\section*{Lapping with fixed grains: predicting the response}

A diamond lapping film slides at speed $V$ over a silicon carbide wafer under a nominal pressure $P$. We want the sign and size of the change in the removal rate $Q$, the thickness lost per unit time, when one condition is altered. At each question, make your prediction before reading on.

We represent the pair by a model with four premises.
\begin{enumerate}
\item The grains are rigid spheres of radius $R$, fixed in a rigid flat backing, $n$ per unit area. Their tips stand at heights distributed uniformly between $h_0>0$ and $h_0+\Delta$. They are numerous enough for sums over grains to become integrals.
\item The wafer surface is a perfectly plastic layer of hardness $H$ that neither cracks nor springs back. A sliding grain touches it with its front half and carries a normal load equal to $H$ times the projected contact area. The grains carry the whole load.
\item Each grain meets a flat surface, regardless of earlier grooves, and a fraction $k$ of its groove volume leaves as debris. Neither $k$ nor $H$ depends on depth or speed.
\item The depth $d$ reached by the tallest grains satisfies $d\ll R$ and $d\le\Delta$. The second condition also keeps the backing clear of the wafer.
\end{enumerate}

\subsection*{One grain}

\textbf{Predict.} A grain is pressed twice as deep. Which grows more, its load or the cross-section of its groove?

At depth $\delta$ the contact radius obeys $a^2=2R\delta-\delta^2$, which becomes $2R\delta$ for $\delta\ll R$. The half disc of contact carries the load
\begin{equation}\label{eq:load}
f=H\,\frac{\pi a^2}{2}=\pi RH\delta .
\end{equation}
To the same order the groove has depth $\delta-y^2/2R$ at a distance $y$ from its centre line, so its cross-section is
\begin{equation}\label{eq:groove}
A=\int_{-a}^{a}\left(\delta-\frac{y^2}{2R}\right)dy=\frac43\sqrt{2R}\,\delta^{3/2}.
\end{equation}
The load doubles, while the groove grows by $2^{3/2}$. Since $A/f\propto\sqrt{\delta/R}$, a deeper grain removes more material per unit of load.

\subsection*{Many grains}

\textbf{Predict.} With what power of the pressure does $d$ grow?

The number of engaged grains grows in proportion to $d$, and so does their mean load; we expect $P\propto d^2$. Per unit area there are $(n/\Delta)\,d\delta$ grains in each interval $d\delta$ of depth between $0$ and $d$. Adding their loads from Eq.~\eqref{eq:load} gives
\begin{equation}\label{eq:balance}
P=\frac{n}{\Delta}\int_0^d f\,d\delta=\frac{\pi nRH}{2\Delta}\,d^2,
\qquad
d=\sqrt{\frac{2\Delta P}{\pi nRH}} .
\end{equation}
Each grain removes the volume $kAV$ per unit time, so Eq.~\eqref{eq:groove} yields
\begin{equation}\label{eq:rate}
Q=kV\frac{n}{\Delta}\int_0^d A\,d\delta=\frac{8}{15}\,kV\frac{n}{\Delta}\sqrt{2R}\,d^{5/2}.
\end{equation}
Eliminating $n/\Delta$ with Eq.~\eqref{eq:balance} gives the form we shall reason with:
\begin{equation}\label{eq:reason}
Q=\frac{16}{15\pi}\,kV\,\frac{P}{H}\sqrt{\frac{2d}{R}} .
\end{equation}
Here $P/H$ is the fraction of the nominal area that bears load, and $\sqrt{d/R}$ sets the groove cross-section per unit of bearing area. Eliminating $d$ instead gives the five-quarters law,
\begin{equation}\label{eq:law}
Q=C\,kV\left(\frac{\Delta}{nR^3}\right)^{1/4}\left(\frac{P}{H}\right)^{5/4},
\qquad
C=\frac{2^{19/4}}{15\,\pi^{5/4}}=0.429.
\end{equation}
It holds under the four premises, of which $d\le\Delta$ reads $P/H\le\pi nR\Delta/2$.

\subsection*{A reference case}

Take $P=50$~kPa and $V=1$~m/s. The assumed parameters of the model are $R=3~\mu$m, $\Delta=1~\mu$m, $n=5000$~mm$^{-2}$, $H=25$~GPa and $k=0.1$. All numbers below belong to this model and are not measured properties of diamond or silicon carbide.

Equation~\eqref{eq:balance} gives $d=9.21$~nm, so the engaged fraction of the grains is $d/\Delta=0.921$\,\%. The rate is $Q=5.32$~nm/s.

\subsection*{Changing the process}

\textbf{Question 1.} The pressure is doubled. Does the rate rise by less or more than a factor of two?

By more. The bearing area doubles, and $d$ grows by $2^{1/2}$, which raises the square root in Eq.~\eqref{eq:reason} by $2^{1/4}$. The total factor is $2^{5/4}=2.38$.

\textbf{Question 2.} The pressure is doubled and the speed halved, so that $PV$ stays fixed. Does the rate stay fixed?

It rises. The speed is absent from the load balance, so the deeper cut remains while the two factors of two cancel. The gain is $2^{1/4}$, or 18.9\,\%.

\textbf{Question 3.} The layer is replaced by one of hardness $3H/2$, with the same $k$. Does the rate fall to two thirds?

It falls further, because the bearing area shrinks to two thirds and the grains also cut less deeply. The factor is $(2/3)^{5/4}$, a loss of 39.8\,\%. Since $P$ and $H$ enter through their ratio, raising the pressure to $3P/2$ restores both depth and rate.

\subsection*{Changing the lapping film}

\textbf{Question 4.} Twice as many grains are set into the same area. Does the film cut faster?

It cuts more slowly. The bearing area is fixed by $P/H$, and more grains now share it, so $d$ falls by the factor $2^{-1/2}$. The rate changes by $2^{-1/4}$, a loss of 15.9\,\%. Halving the spread $\Delta$ has the same effect, since Eqs.~\eqref{eq:balance} and \eqref{eq:rate} contain $n$ and $\Delta$ through $n/\Delta$ alone.

\textbf{Question 5.} The taller half of the grains is pulled out, including every grain that was cutting. How much of the rate is lost?

None. Both $n$ and $\Delta$ are halved, which leaves $n/\Delta$ unchanged. The wafer moves closer to the backing by $\Delta/2$ and meets the same distribution of depths as before, provided $d\le\Delta/2$.

\textbf{Question 6.} The grain radius is doubled at fixed $n$ and $\Delta$. Do the larger grains remove more?

They remove less. Each carries twice the load at a given depth, so $d$ changes by $2^{-1/2}$ and $d/R$ by $2^{-3/2}$. The rate changes by $2^{-3/4}$, a loss of 40.5\,\%.

\textbf{Question 7.} The whole film is magnified twofold, so that $R$ and $\Delta$ double and $n$ falls to a quarter. What happens now?

By Eq.~\eqref{eq:balance} the depth doubles along with the radius. The ratio $d/R$ is unchanged, and so is the rate: the magnified film cuts grooves twice as deep and removes the same thickness per unit time.

\subsection*{Checking by calculation}

For each change we solve Eq.~\eqref{eq:balance} for $d$ and insert it in Eq.~\eqref{eq:rate}. The last column is the resulting rate divided by the reference rate.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Predicted factor & $d$ (nm) & $Q$ (nm/s) & Calculated factor\\
\hline
None & $1$ & 9.21 & 5.32 & $1$\\
$2P$ & $2^{5/4}$ & 13.0 & 12.7 & 2.38\\
$2P$, $V/2$ & $2^{1/4}$ & 13.0 & 6.33 & 1.19\\
$3H/2$ & $(2/3)^{5/4}$ & 7.52 & 3.21 & 0.602\\
$2n$ & $2^{-1/4}$ & 6.51 & 4.48 & 0.841\\
$n/2$, $\Delta/2$ & $1$ & 9.21 & 5.32 & 1\\
$2R$ & $2^{-3/4}$ & 6.51 & 3.16 & 0.595\\
$2R$, $2\Delta$, $n/4$ & $1$ & 18.4 & 5.32 & 1\\
\hline
\end{tabular}
\end{center}

In every row $d$ is below a hundredth of that row's radius and a fiftieth of its spread, so the fourth premise is met.

\subsection*{Changing the distribution}

\textbf{Question 8.} Keep $n$ and $\Delta$, but make tall grains scarce: let the number of tips per unit area and unit height be $(2n/\Delta^2)\,s$ at a distance $s$ below the greatest height, for $0\le s\le\Delta$. What happens to the rate and to the pressure exponent?

Fewer tall grains must sink deeper to bear the same load. The number engaged now grows as $d^2$ and the pressure as $d^3$. The factor $\sqrt{d/R}$ then grows as $P^{1/6}$, which lowers the exponent to $7/6$. With $s=d-\delta$ the integrals give
\begin{equation}\label{eq:tail}
P=\frac{2n}{\Delta^2}\int_0^d(d-\delta)f\,d\delta=\frac{\pi nRH}{3\Delta^2}\,d^3,
\end{equation}
\begin{equation}\label{eq:tailrate}
Q=kV\frac{2n}{\Delta^2}\int_0^d(d-\delta)A\,d\delta=\frac{32}{35\pi}\,kV\,\frac{P}{H}\sqrt{\frac{2d}{R}} .
\end{equation}
For the reference parameters, Eq.~\eqref{eq:tail} gives $d=50.3$~nm, below a fiftieth of $R$ and a tenth of $\Delta$. Equation~\eqref{eq:tailrate} gives $Q=10.7$~nm/s, which is 2.00 times the rate for uniform heights. Doubling the pressure now multiplies the rate by $2^{7/6}=2.24$, against 2.38 for uniform heights.

The pressure $P$ is varied in the plot, with the other parameters at their reference values, and on logarithmic axes the rate follows a straight line of slope $5/4$ for uniform heights and $7/6$ when tall grains are scarce. Both lines are steeper than the simple proportion $Q\propto P$, drawn for comparison through the uniform reference case at 50 kPa. The film with few tall grains cuts faster over the whole range shown, but the ratio of the two rates falls slowly as the pressure rises.

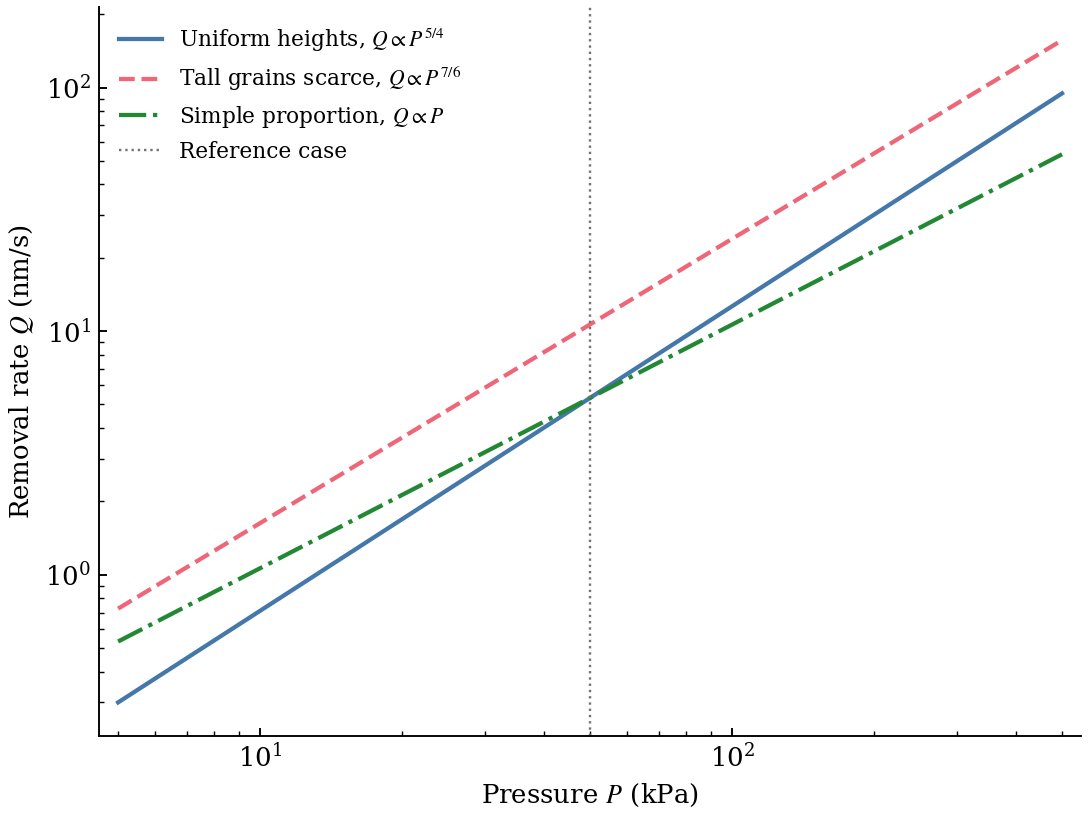

